\section*{Transconductance bound for self-sustained oscillation of a GaN switch}

\subsection*{1. Premises and conventions}

The switch is linearised about a bias point with its channel conducting in saturation. The source is the reference node. The small-signal gate and drain voltages are $v_g$ and $v_d$.

\begin{itemize}
\item The channel is quasi-static: a current $g_m v_g$, with $g_m>0$ real, flows from drain to source without delay.
\item The feedback element is a capacitance $C_{gd}>0$ between gate and drain.
\item Conductances $G_g>0$ and $G_d>0$ connect gate and drain to the source.
\item Each node also has a lossless termination to the source, built from finitely many positive inductors and capacitors. The device capacitances $C_{gs}$ and $C_{ds}$ belong to these terminations.
\item There is no other coupling between gate and drain, and no external signal.
\end{itemize}

An oscillation means a natural mode with a nonzero voltage on at least one of the two nodes. It is steady if its amplitude is constant and its angular frequency $\omega$ is positive. Phasors follow $v(t)=\mathrm{Re}\,(V e^{j\omega t})$, so a capacitive susceptance is positive and an inductive one negative.

\subsection*{2. Energy balance: a bound for all lossless terminations}

Let $W\ge 0$ be the energy stored in all capacitors and inductors. The powers absorbed by all elements sum to zero (Tellegen's theorem). The channel absorbs $v_d\,g_m v_g$, hence
\begin{equation}
-\frac{dW}{dt}=G_g v_g^2+G_d v_d^2+g_m v_g v_d .
\label{power}
\end{equation}
Completing the square gives
\begin{equation}
-\frac{dW}{dt}=G_g\left(v_g+\frac{g_m}{2G_g}v_d\right)^2+\left(G_d-\frac{g_m^2}{4G_g}\right)v_d^2 .
\label{square}
\end{equation}
If
\begin{equation}
g_m<2\sqrt{G_gG_d},
\label{bound}
\end{equation}
the right side is positive unless $v_g=v_d=0$.

\textbf{Steady oscillation.} In a steady mode $W$ returns to its value after one period. The integral of \eqref{square} over that period is then zero. Its integrand is continuous and nonnegative, so both node voltages vanish throughout, which contradicts the definition of an oscillation.

\textbf{Growing oscillation.} Under \eqref{bound}, $W$ cannot rise above its initial value. Since $W$ is a sum of terms $\tfrac12Cv^2$ and $\tfrac12Li^2$ with positive coefficients, every capacitor voltage and inductor current stays bounded. In an exponentially growing mode they must therefore all be zero. The reactive elements then carry no current, Kirchhoff's law at the gate gives $G_gv_g=0$, and at the drain it gives $G_dv_d=0$. Growth is excluded too.

Condition \eqref{bound} thus suffices against steady and growing oscillation, whatever the lossless terminations are.

\subsection*{3. Exact conditions for a steady oscillation}

At frequency $\omega$ let the terminations have susceptances $B_g$ and $B_d$, and put $b=\omega C_{gd}$. Kirchhoff's current law at gate and drain reads
\begin{align}
(G_g+jB_g+jb)V_g-jb\,V_d&=0, \label{kg}\\
(g_m-jb)V_g+(G_d+jB_d+jb)V_d&=0. \label{kd}
\end{align}
A termination that is a short circuit at $\omega$ need not be considered. It forces its own node voltage to zero, and the equation of the other node then forces the second voltage to zero, because that node has a positive conductance.

Define $X_g=-(B_g+b)$ and $X_d=-(B_d+b)$. A nonzero solution exists if and only if the determinant vanishes:
\begin{equation}
(G_g-jX_g)(G_d-jX_d)+jb\,g_m+b^2=0 .
\label{det}
\end{equation}
Real and imaginary parts give
\begin{align}
X_gX_d&=b^2+G_gG_d, \label{re}\\
b\,g_m&=G_gX_d+G_dX_g. \label{im}
\end{align}
By \eqref{re}, $X_g$ and $X_d$ have the same sign. By \eqref{im} with $g_m>0$, that sign is positive. Hence $B_g<-b$ and $B_d<-b$: both terminations must be inductive at the oscillation frequency.

The inequality of arithmetic and geometric means, applied to \eqref{im} and followed by \eqref{re}, yields
\begin{equation}
g_m\ge\frac{2}{b}\sqrt{G_gG_dX_gX_d}
=2\sqrt{G_gG_d}\,\sqrt{1+\frac{G_gG_d}{b^2}} .
\label{sharp}
\end{equation}
This exceeds $2\sqrt{G_gG_d}$ at every finite $b$, so equality in \eqref{bound} gives no steady oscillation either.

Equality in \eqref{sharp} requires $G_gX_d=G_dX_g$, which with \eqref{re} means
\begin{equation}
X_g=\sqrt{\frac{G_g}{G_d}}\sqrt{b^2+G_gG_d},\qquad
X_d=\sqrt{\frac{G_d}{G_g}}\sqrt{b^2+G_gG_d}.
\label{best}
\end{equation}
The corresponding $B_g=-(X_g+b)$ and $B_d=-(X_d+b)$ are negative, and one inductor at each node supplies them. The right side of \eqref{sharp} is therefore attained at any chosen $b$. It tends to $2\sqrt{G_gG_d}$ as $b\to\infty$, so the factor 2 in \eqref{bound} cannot be raised if the bound is to hold for all frequencies.

\subsection*{4. Threshold for given inductive susceptances}

Write $B_g=-b_g$ and $B_d=-b_d$ with $b_g,b_d>0$. These magnitudes include $C_{gs}$ and $C_{ds}$ but not $C_{gd}$. Then $X_g=b_g-b$ and $X_d=b_d-b$. In \eqref{re} the terms $b^2$ cancel:
\begin{equation}
b=\frac{b_gb_d-G_gG_d}{b_g+b_d}.
\label{b}
\end{equation}
A positive $b$ requires $G_gG_d<b_gb_d$. Under this condition $b$ is smaller than both $b_g$ and $b_d$, so $X_g$ and $X_d$ are positive as required. Inserting \eqref{b} in \eqref{im} gives the exact value
\begin{equation}
g_m=\frac{(G_gb_d+G_db_g)(b_g+b_d)}{b_gb_d-G_gG_d}-G_g-G_d .
\label{exact}
\end{equation}
Small losses mean $G_g\ll b_g$ and $G_d\ll b_d$. Dropping $G_gG_d$ from the denominator leaves
\begin{equation}
(G_gb_d+G_db_g)\left(\frac1{b_g}+\frac1{b_d}\right)-G_g-G_d
=G_g\frac{b_d}{b_g}+G_d\frac{b_g}{b_d},
\end{equation}
so that
\begin{equation}
\boxed{\,g_m\simeq G_g\frac{b_d}{b_g}+G_d\frac{b_g}{b_d}\,}
\label{small}
\end{equation}
The exact value minus this result is
\begin{equation}
\frac{(G_gb_d+G_db_g)(b_g+b_d)}{b_gb_d}\;\frac{G_gG_d}{b_gb_d-G_gG_d}>0 .
\label{rest}
\end{equation}
If both conductances are scaled by a factor $\varepsilon\to0$ at fixed $b_g$ and $b_d$, \eqref{small} is of order $\varepsilon$ and \eqref{rest} of order $\varepsilon^3$. The minimum of \eqref{small} over the ratio $b_d/b_g$ lies at $b_d/b_g=\sqrt{G_d/G_g}$ and equals $2\sqrt{G_gG_d}$, in agreement with Section 2.

\subsection*{5. Growth above the threshold}

Let the gate termination be $C_{gs}$ in parallel with $L_g$, and the drain termination $C_{ds}$ in parallel with $L_d$. Put $C_1=C_{gs}+C_{gd}$ and $C_2=C_{ds}+C_{gd}$. For modes proportional to $e^{st}$, the determinant of the nodal equations multiplied by $s^2$ is $a_4s^4+a_3s^3+a_2s^2+a_1s+a_0$, with
\begin{align}
a_4&=C_1C_2-C_{gd}^2, & a_3&=C_1G_d+C_2G_g+g_mC_{gd},\nonumber\\
a_2&=\frac{C_1}{L_d}+\frac{C_2}{L_g}+G_gG_d, & a_1&=\frac{G_g}{L_d}+\frac{G_d}{L_g},\qquad a_0=\frac1{L_gL_d}.
\label{coef}
\end{align}
All coefficients are positive. By the Routh--Hurwitz criterion all roots have negative real parts if and only if
\begin{equation}
h(a_3)=a_0a_3^2-a_1a_2a_3+a_4a_1^2<0 .
\label{rh}
\end{equation}
The transconductance enters through $a_3$ alone, which rises linearly with $g_m$. At $g_m=0$, Section 2 excludes roots with zero or positive real part ($s=0$ is no root because $a_0>0$), so $h<0$ there. The upward parabola $h$ is therefore crossed once as $g_m$ rises, at its upper zero:
\begin{equation}
a_3^*=\frac{a_1}{2a_0}\left(a_2+\sqrt{a_2^2-4a_0a_4}\right),\qquad
g_m^*=\frac{a_3^*-C_1G_d-C_2G_g}{C_{gd}} .
\label{gstar}
\end{equation}
For $g_m>g_m^*$ one has $h>0$, and some root has a nonnegative real part. It is not on the imaginary axis, since $s=j\omega$ requires $\omega^2=a_1/a_3$ and $a_4\omega^4-a_2\omega^2+a_0=0$, which together give $h=0$. It is not real and positive, since all coefficients are positive. It therefore belongs to a complex pair with positive real part: a growing oscillation. So $g_m^*$ separates decay from growth.

At threshold
\begin{equation}
\omega_*^2=\frac{a_1}{a_3^*}=\frac{2a_0}{a_2+\sqrt{a_2^2-4a_0a_4}} .
\label{freq}
\end{equation}
The conductances enter here through the product $G_gG_d$ in $a_2$. Without that product the discriminant is
\begin{equation}
\left(\frac{C_1}{L_d}-\frac{C_2}{L_g}\right)^2+\frac{4C_{gd}^2}{L_gL_d}>0,
\end{equation}
so $\omega_*$ differs from its lossless value $\omega_0$ by order $\varepsilon^2$. To leading order in the losses, \eqref{small} may thus be evaluated with
\begin{equation}
b_g=\frac1{\omega_0L_g}-\omega_0C_{gs},\qquad b_d=\frac1{\omega_0L_d}-\omega_0C_{ds}.
\label{bs}
\end{equation}

\subsection*{6. Illustration: a switch with a ferrite-damped gate}

Take a model GaN switch rated at 100 V, at an assumed drain bias of 50 V during a switching transition. Gate driver output and supply bus are taken as ac grounds. The ferrite bead in the gate lead is modelled as a resistance $R_f$ in parallel with $L_g$, and this inductance stands for the whole gate loop. Then $G_g=1/R_f$, and the circuit is that of Section 5.

All element values are assumed: $C_{gs}=$ 100 pF, $C_{gd}=$ 20 pF, $C_{ds}=$ 100 pF, $L_g=$ 2 nH, $L_d=$ 1 nH, $R_f=$ 50 $\Omega$, $G_d=$ 2 mS and $g_m=$ 100 mS.

\textbf{Step 1, general bound.} $G_g=$ 20 mS, and $2\sqrt{G_gG_d}=$ 12.6 mS. The assumed $g_m$ is larger, so \eqref{bound} gives no guarantee and the actual terminations have to be examined.

\textbf{Step 2, susceptances.} Equation \eqref{freq} without losses gives $\omega_0/2\pi=$ 321 MHz. From \eqref{bs}, $b_g=$ 46.7 mS and $b_d=$ 295 mS, so $b_d/b_g=$ 6.32.

\textbf{Step 3, threshold.} The small-loss formula \eqref{small} gives 126.6 mS. The exact expression \eqref{gstar} gives 126.8 mS, higher by 0.12\,\%. The assumed $g_m$ lies below both values: the oscillation decays.

The exact threshold passes through a minimum just above the general bound $2\sqrt{G_gG_d}$ when the drain inductance is varied. The plot shows $g_m^*$ from \eqref{gstar} and this bound against $L_d$, with $L_g=$ 2 nH, $R_f=$ 50 $\Omega$, $G_d=$ 2 mS, $C_{gs}=$ 100 pF, $C_{gd}=$ 20 pF and $C_{ds}=$ 100 pF held fixed. At the smallest $L_d$ the assumed $g_m=$ 100 mS lies below the threshold and oscillations decay; beyond the crossing they grow over the rest of the plotted range.

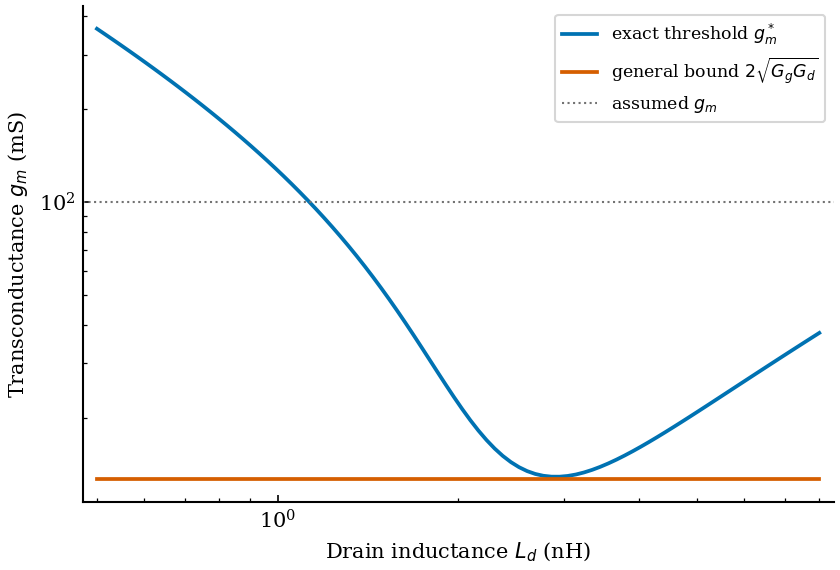

\textbf{Step 4, weaker damping.} Replace the bead by one with an assumed $R_f=$ 200 $\Omega$ and the same $L_g$. The exact threshold falls to 31.9 mS, below the assumed $g_m$, and the oscillation grows. Solving \eqref{small} for the gate conductance gives the largest parallel resistance that prevents growth in the small-loss approximation:
\begin{equation}
R_{f,\max}=\frac{b_d/b_g}{g_m-G_d\,b_g/b_d}.
\end{equation}
For this model circuit it is 63.4 $\Omega$.